# Does heating weaken or strengthen the RPA correlation energy of a thermal electron–hole plasma?

I am treating an undoped model semiconductor at $T$ = 600 K. Its assumed parameters are a gap $E_g$ = 1 eV, a static dielectric constant $\varepsilon$ = 12, and one parabolic band each for electrons and holes, with spin degeneracy 2 and a common mass $m$ = 0.5 $m_e$. None of them depends on temperature. For the correlation part of the grand potential I use the ring sum

$$\Omega_c=\frac{k_BT}{2}\sum_{j=-\infty}^{\infty}\mathrm{Tr}\Big\{\ln\big[1-\chi_0(i\nu_j)v\big]+\chi_0(i\nu_j)v\Big\},\qquad \nu_j=2\pi jk_BT .$$

In which direction, and by how much, does the correlation energy per carrier move if I

1. heat to 660 K at fixed carrier density,
2. heat to 660 K and let the pair density follow,
3. double $\varepsilon$,
4. double $m$, or
5. add 10¹⁶ cm⁻³ ionised donors?

Can the signs be seen before calculating?

## Answer

Heating weakens the correlation at fixed density and strengthens it when the density follows. All five responses come from one scaling law, obtained from the static term of your sum.

### Premises

I use SI units. The carriers form a uniform gas of total density $n=n_e+n_h$ with the interaction $v(q)=e^2/(\varepsilon_0\varepsilon q^2)$. Donors count as a rigid uniform background, and the whole system is neutral. The trace is $V\int d^3q/(2\pi)^3$. The model consists of the ideal gases plus the ring sum, without exchange diagrams.

Define the Coulomb length $\ell$, the screening wave number $\kappa$, the thermal length $\lambda$ and the effective density of states $N_c$:

$$\ell=\frac{e^2}{4\pi\varepsilon_0\varepsilon k_BT},\quad \kappa^2=4\pi\ell n,\quad \lambda=\frac{\hbar}{\sqrt{mk_BT}},\quad N_c=\frac{2}{(2\pi)^{3/2}\lambda^3}.$$

I require Boltzmann statistics ($n\ll N_c$), a screening length long compared with the thermal length ($\kappa\lambda\ll1$), and weak coupling ($\kappa\ell\ll1$).

### From the ring sum to Debye–Hückel

With occupations $f_{\mathbf k}$ and the transition energy $\Delta=E_{\mathbf k+\mathbf q}-E_{\mathbf k}$, the bubble is

$$\chi_0(q,i\nu_j)=\sum_{e,h}2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{i\nu_j-\Delta}.$$

It is real by inversion symmetry, and negative because the numerator has the sign of $\Delta$. For Boltzmann occupations the fraction equals $-(f_{\mathbf k}/k_BT)\int_0^1ds\,e^{2\pi ijs-s\Delta/k_BT}$. The Gaussian integral over $\mathbf k$ then gives

$$-\chi_0v=y\,a_j,\qquad y=\frac{\kappa^2}{q^2},\qquad a_j=\int_0^1ds\,\cos(2\pi js)\,e^{-q^2\lambda^2s(1-s)/2}.$$

The $a_j$ are positive. They are the Fourier coefficients of a function that equals 1 at both ends of the interval, so $\sum_ja_j=1$. For $q\lambda\to0$ the whole weight goes to $j=0$, where $\chi_0=-n/k_BT$.

Keep this term, and write $g(y)=\ln(1+y)-y$ and $x=q/\kappa$. One integration by parts gives the Debye–Hückel value:

$$\frac{\Omega_{DH}}{V}=\frac{k_BT\kappa^3}{4\pi^2}\int_0^\infty x^2g(x^{-2})\,dx=-\frac{k_BT\kappa^3}{6\pi^2}\int_0^\infty\frac{dx}{1+x^2}=-\frac{k_BT\kappa^3}{12\pi}.$$

What was dropped can be bounded. The function $g$ is concave, $g+y^2/2$ is convex, and both vanish at $y=0$. With $\sum_ja_j=1$ this implies

$$0\le\sum_jg(ya_j)-g(y)\le\frac{y^2}{2}\Big(1-\sum_ja_j^2\Big).$$

Parseval's theorem gives $\sum_ja_j^2=\int_0^1ds\,e^{-q^2\lambda^2s(1-s)}$. Integrating over $q$ with $\int_0^\infty(1-e^{-bz^2})\,dz/z^2=\sqrt{\pi b}$, we find

$$0\le\frac{\Omega_c-\Omega_{DH}}{V}\le\frac{k_BT\kappa^4\lambda}{8\pi^2}\int_0^1\sqrt{\pi s(1-s)}\,ds=\frac{k_BT\kappa^4\lambda}{64\sqrt\pi}.$$

The full sum with the Boltzmann bubble therefore obeys

$$1-\delta\le\frac{\Omega_c}{\Omega_{DH}}\le1,\qquad \delta=\frac{3\sqrt\pi}{16}\,\kappa\lambda .$$

### The energy per carrier

The ratio $\Omega_{DH}/(nVk_BT)$ is $-\kappa\ell/3$, so weak coupling lets us work to first order in it. To that order, the correction to the grand potential at fixed chemical potentials equals the correction $F_c$ to the free energy at fixed densities.

Since $F_c/T\propto n^{3/2}T^{-3/2}$, the energy $U_c=-T^2\,\partial(F_c/T)/\partial T$, taken at fixed $n$ and $V$, is $\tfrac32F_c$. Per carrier,

$$u=\frac{U_c}{nV}=-\frac{e^2\kappa}{8\pi\varepsilon_0\varepsilon}=-\tfrac12k_BT\,\kappa\ell,\qquad |u|\propto n^{1/2}\,T^{-1/2}\,\varepsilon^{-3/2}.$$

This is half the Coulomb energy of two opposite charges a distance $1/\kappa$ apart: a tighter screening cloud binds more strongly. Below, "stronger" means that $u$ becomes more negative.

To first order, $u$ is evaluated at the ideal-gas density. For the undoped model in pair equilibrium this is

$$n_0=2N_c\,e^{-E_g/2k_BT}\propto(mT)^{3/2}e^{-E_g/2k_BT}.$$

### The signs, by reasoning

**1. Heating at fixed density: weaker.** The static response $n/k_BT$ falls and the cloud widens, so $|u|\propto T^{-1/2}$.

**2. Heating in pair equilibrium: stronger.** New pairs add to the screening. The prefactor $T^{3/2}$ of $n_0$ already outweighs the $1/T$ in $\kappa^2$, and the exponential acts in the same direction:

$$|u|\propto T^{1/4}e^{-E_g/4k_BT},\qquad\frac{d\ln|u|}{d\ln T}=\frac14+\frac{E_g}{4k_BT}.$$

At 600 K this slope is 5.09, against $-1/2$ in case 1.

**3. Doubling $\varepsilon$: weaker.** The ideal density does not contain $\varepsilon$. The interaction is halved and the cloud widens by $\sqrt2$, so $u$ is multiplied by $2^{-3/2}$.

**4. Doubling $m$: no change at fixed density, stronger in pair equilibrium.** At fixed $n$ the mass is absent from $\Omega_{DH}$. It enters the full ring sum through $\lambda$, and doubling it lowers $\delta$ by a factor $\sqrt2$. Both values of $\Omega_c$ thus lie within the original bound and differ by at most 0.55 % of $|\Omega_{DH}|$. In pair equilibrium $n_0\propto m^{3/2}$, so $u$ is multiplied by $2^{3/4}$.

**5. Adding donors: stronger, with no linear term.** For a donor density $N_D$, neutrality $n_e-n_h=N_D$ and mass action $n_en_h=n_0^2/4$ give $n=\sqrt{N_D^2+n_0^2}$. Hence $u$ is multiplied by $(1+N_D^2/n_0^2)^{1/4}$. For $N_D\ll n_0$ the gain in electrons cancels the loss of holes to first order, and the relative change is $N_D^2/(4n_0^2)$. Acceptors have the same effect, since $n$ is even in $N_D$.

### The sizes, by calculation

The starting model has $\ell$ = 2.32 nm, $\lambda$ = 1.72 nm and $N_c$ = 2.51 × 10¹⁹ cm⁻³. Each row changes one condition from the starting state.

| Case | $n$ (cm⁻³) | $1/\kappa$ (nm) | $u$ (meV) | Change in magnitude of $u$ (%) | $\delta$ (%) |
|---|---|---|---|---|---|
| Start | 3.17 × 10¹⁵ | 104 | −0.577 | – | 0.55 |
| 1. Hotter, fixed $n$ | 3.17 × 10¹⁵ | 109 | −0.550 | -4.7 | 0.50 |
| 2. Hotter, equilibrium | 8.80 × 10¹⁵ | 65.5 | −0.917 | +58.9 | 0.83 |
| 3. Doubled $\varepsilon$ | 3.17 × 10¹⁵ | 147 | −0.204 | -64.6 | 0.39 |
| 4a. Doubled $m$, fixed $n$ | 3.17 × 10¹⁵ | 104 | −0.577 | 0 | 0.39 |
| 4b. Doubled $m$, equilibrium | 8.96 × 10¹⁵ | 61.9 | −0.970 | +68.2 | 0.65 |
| 5. Donors | 1.05 × 10¹⁶ | 57.2 | −1.05 | +82.0 | 1.0 |

In every row $n/N_c$, $\kappa\lambda$ and $\kappa\ell$ are below 1/10, and the signs are those predicted above.

The plot below follows $|u|$ with temperature at the starting values of $E_g$, $\varepsilon$ and $m$: from their common value at 600 K, it falls slowly on heating if $n$ is held at 3.17 × 10¹⁵ cm⁻³ and rises steeply if the pair density follows. With 10¹⁶ cm⁻³ donors both trends appear in one curve. At low temperature the donors fix the density and heating weakens the correlation, until thermal pairs reverse the trend and the curve approaches the undoped equilibrium one.

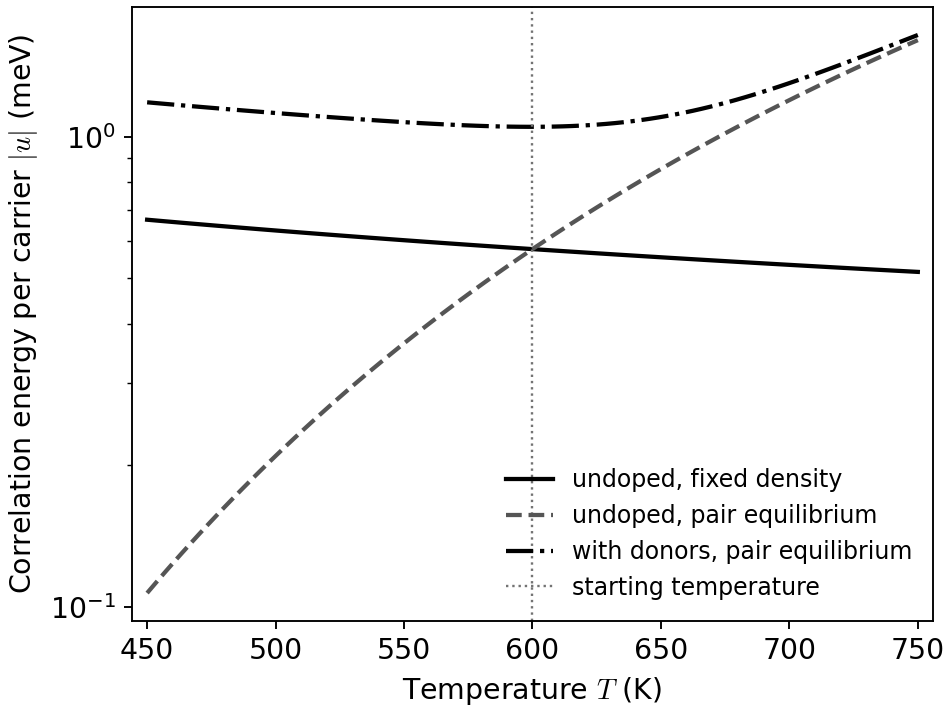

### The resulting shift of the gap

Because $F_c\propto n^{3/2}$, the correlation part of each carrier's chemical potential is $\partial(F_c/V)/\partial n=u$. Creating a pair therefore costs $E_g+2u$, and mass action becomes

$$n_en_h=N_c^2\,e^{-(E_g+2u)/k_BT}\approx N_c^2\,e^{-E_g/k_BT}\,(1+\kappa\ell).$$

In the starting state the model's gap narrows by 1.15 meV and the product $n_en_h$ rises by 2.2 %. Heating to 660 K in pair equilibrium increases these figures to 1.83 meV and 3.2 %. Doubling $\varepsilon$ instead reduces them to 0.408 meV and 0.79 %.